**Fermi-level enhancement in phosphorus gettering**

A heavily phosphorus-doped layer and an intrinsic region of one silicon crystal exchange a substitutional metal until equilibrium. This guide derives how much more metal the layer holds. At each "Predict", cover the lines below it and write down your own answer first.

**1. Premises and conventions**

The metal M occurs in two charge states, M⁰ and M^(m−), the second carrying m extra electrons. Square brackets denote concentrations, and a subscript i marks the intrinsic region. T is the temperature and k is Boltzmann's constant.

• P1. Both regions have the same temperature, band gap and density of states. The metal level has the same position relative to the band edges in both. Electron energies are measured from the local conduction band edge E_C.
• P2. The neutral metal has the same activity a in both regions. The metal occupies a small fraction of the N_s lattice sites per volume.
• P3. All phosphorus is ionised. Its concentration N is much smaller than N_s.
• P4. A charged metal atom binds at most one P⁺, on a nearest-neighbour site. Neutral metal does not pair.
• P5. The metal is so dilute compared with phosphorus that it drops out of the charge balance, and [P⁺] = N.

E_F is the Fermi level in the layer, and E_i is the Fermi level in the intrinsic region, each relative to its local band edge.

**2. The charged population**

Assign a statistical weight to each state of one lattice site. A site without metal has weight 1. The two isolated metal states have weights

w₀ = a g₀
w_m = a g_m exp[m(E_F − E_m)/kT]   (1)

Here g₀ and g_m are degeneracies, and mE_m is the free energy needed to add m electrons to M⁰. The reservoir supplies these electrons at energy E_F each, which gives the term +mE_F in the exponent.

**Predict:** which of the two weights changes when the Fermi level rises?

The weight w_m changes, while w₀ contains no Fermi energy. Since the metal is dilute, the sum of all site weights is replaced by 1, so that [M⁰] = N_s w₀ and [M^(m−)] = N_s w_m. Equal activity therefore means equal [M⁰] in both regions.

Write (1) once with E_F and once with E_i, then divide. The factors a, g_m and E_m cancel:

[M^(m−)] / [M^(m−)]_i = λ^m, with λ = exp[(E_F − E_i)/kT]   (2)

This ratio concerns isolated charged metal. The neutral population has not grown.

**3. From Fermi level to electron concentration**

**Predict:** is λ equal to n/n_i?

The answer depends on the electron statistics. Let η = (E_F − E_C)/kT, and let η_i be its intrinsic value, so λ = exp(η − η_i). For a parabolic band with effective density of states N_c, Fermi–Dirac statistics give

n = N_c (2/√π) ∫₀^∞ √x / [1 + exp(x − η)] dx

Multiply numerator and denominator of the integrand by exp(η − x) and take exp(η) out of the integral:

n = N_c exp(η) J(η)
J(η) = (2/√π) ∫₀^∞ √x exp(−x) / [1 + exp(η − x)] dx   (3)

Dividing (3) for the layer by (3) for the intrinsic region, and solving for λ, gives

λ = (n/n_i) · J(η_i)/J(η)   (4)

Boltzmann statistics replace the denominator in J by 1. The remaining integral is ∫₀^∞ √x exp(−x) dx = √π/2, so J = 1 in both regions. Then

λ = n/n_i and [M^(m−)] / [M^(m−)]_i = (n/n_i)^m   (Boltzmann electrons)   (5)

**Predict:** does Fermi–Dirac filling make λ larger or smaller than n/n_i in an n-type layer?

It makes λ larger. The denominator in J grows with η at every x, so J falls as η rises. An n-type layer has η > η_i, hence J(η_i)/J(η) > 1. To hold the same n, the Fermi level must stand higher than Boltzmann statistics would place it, and the metal responds to the Fermi level.

**4. Pairing with phosphorus**

The pairing reaction is

M^(m−) + P⁺ ⇌ (MP)^((m−1)−)

**Predict:** does this reaction bring in another factor of λ?

It does not. The m electrons on the metal are already counted in w_m, and the reaction exchanges no electron with the bands.

A substitutional site in the diamond lattice has four nearest neighbours. Because phosphorus is dilute, each neighbour has relative weight [P⁺]/N_s for carrying an unbound P⁺. Let B be the free energy released by binding. One bound neighbour then contributes the weight factor

4([P⁺]/N_s) exp(B/kT) = K[P⁺], with K = (4/N_s) exp(B/kT)   (6)

Thus [MP] = K[M^(m−)][P⁺]. Adding isolated and paired metal gives

[M^(m−)] + [MP] = [M^(m−)]_i λ^m (1 + K[P⁺])   (7)

The multiplier 1 + K[P⁺] applies to the population that originates from charged metal. For m = 1 the pair itself is neutral, yet it belongs to this sum.

**5. Total solubility**

"Solubility" here means the total metal concentration at the fixed activity a. Let r = [M^(m−)]_i/[M⁰] be the charged-to-neutral ratio in the intrinsic region. The totals are

intrinsic region: [M⁰](1 + r)
layer: [M⁰][1 + rλ^m(1 + K[P⁺])]

Their quotient is the segregation ratio

S = [1 + rλ^m(1 + K[P⁺])] / (1 + r)   (8)

**Predict:** can S exceed the charged-metal enhancement G = λ^m(1 + K[P⁺])?

Write S = (1 + rG)/(1 + r). This is a weighted mean of 1 and G with positive weights 1 and r. For G > 1 it lies between them, so S < G. As r grows without bound, S approaches G.

**6. Closing the problem: charge balance**

With the metal omitted under P5, neutrality of the layer reads n = N + p. Boltzmann statistics for the holes give p = n_i/λ, because p = n_i at E_F = E_i and p falls by exp[−(E_F − E_i)/kT] as the Fermi level rises. Using (3),

N_c exp(η) J(η) = N + n_i exp(η_i − η)   (9)

The left side is n, which increases with η, and the right side decreases, so there is one solution. The value η_i follows from n_i = N_c exp(η_i) J(η_i).

If the electrons also obey Boltzmann statistics, λ = n/n_i turns neutrality into n² − Nn − n_i² = 0. Its positive root is

n = N/2 + √(N²/4 + n_i²)   (10)

**7. Numerical illustration: gold with m = 1**

Take a layer with N = 10²⁰ cm⁻³ at 900 °C, which is T = 900 + 273.15 = 1173 K. The gold is a model acceptor with states Au⁰ and Au⁻. The following parameters are assumed, so the results belong to this model:

• intrinsic concentration n_i = 4 × 10¹⁸ cm⁻³
• effective density of states N_c = 2 × 10²⁰ cm⁻³
• site density N_s = 5 × 10²² cm⁻³
• binding free energy B = 0.6 eV
• intrinsic ratio r = [Au⁻]_i/[Au⁰] = 2
• neutral gold concentration [Au⁰] = 10¹⁴ cm⁻³

**Step 1: the Fermi level.** Solving (9) gives η = −0.516 and η_i = −3.90. Therefore

λ = exp(η − η_i) = 29.6
E_F − E_i = kT ln λ = 0.343 eV

For comparison, (10) gives n/n_i = 25.0 with Boltzmann electrons. The Fermi–Dirac value is larger, as section 3 predicts.

How far does λ depart from n/n_i as the Fermi level rises? The plot shows both ratios against η under Fermi–Dirac statistics, with n_i = 4 × 10¹⁸ cm⁻³ and N_c = 2 × 10²⁰ cm⁻³ held fixed. They nearly coincide well below the band edge and separate as η rises, until λ is 4.4 times n/n_i at η = 3.

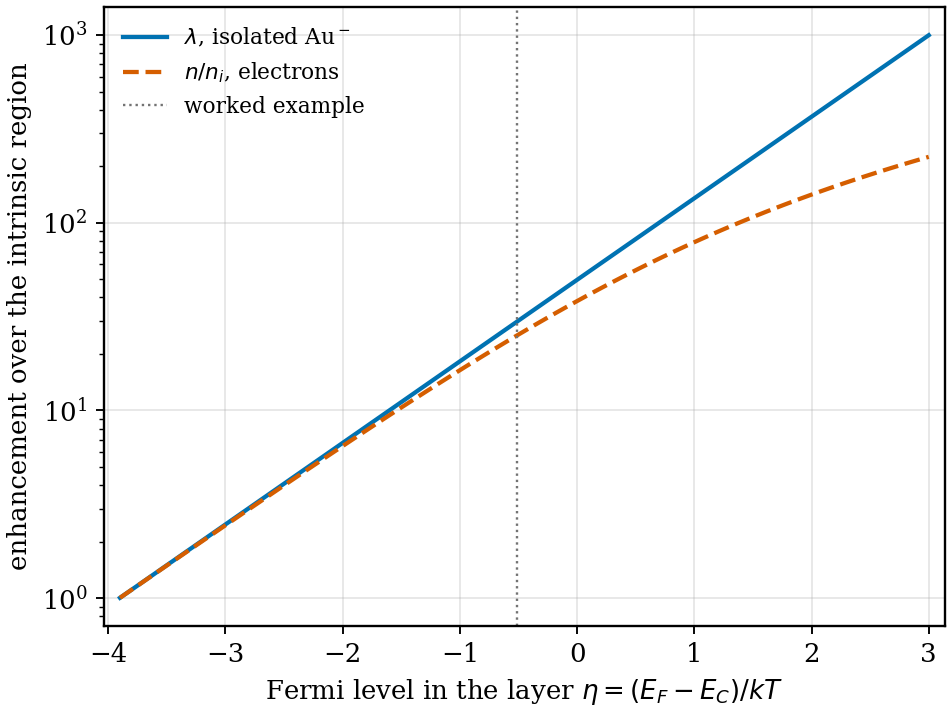

**Step 2: pairing.** Equation (6) gives K = 3.02 × 10⁻²⁰ cm³, and hence

1 + K[P⁺] = 4.02

**Predict:** do the two enhancements add or multiply?

They multiply, by (7). The population originating from charged gold grows by

G = λ(1 + K[P⁺]) = 119

**Step 3: total gold.** Including the unchanged neutral population, (8) gives

S = (1 + rG)/(1 + r) = 79.8

The total rises from 3.00 × 10¹⁴ cm⁻³ in the intrinsic region to 2.40 × 10¹⁶ cm⁻³ in the layer.

**Step 4: check the premise.** Isolated Au⁻ and gold–phosphorus pairs together amount to r[Au⁰]G = 2.39 × 10¹⁶ cm⁻³. This is less than one thousandth of N, consistent with leaving gold out of the charge balance and setting [P⁺] = N.

For this model, the phosphorus layer holds 79.8 times the gold concentration of intrinsic silicon at the same neutral-gold activity.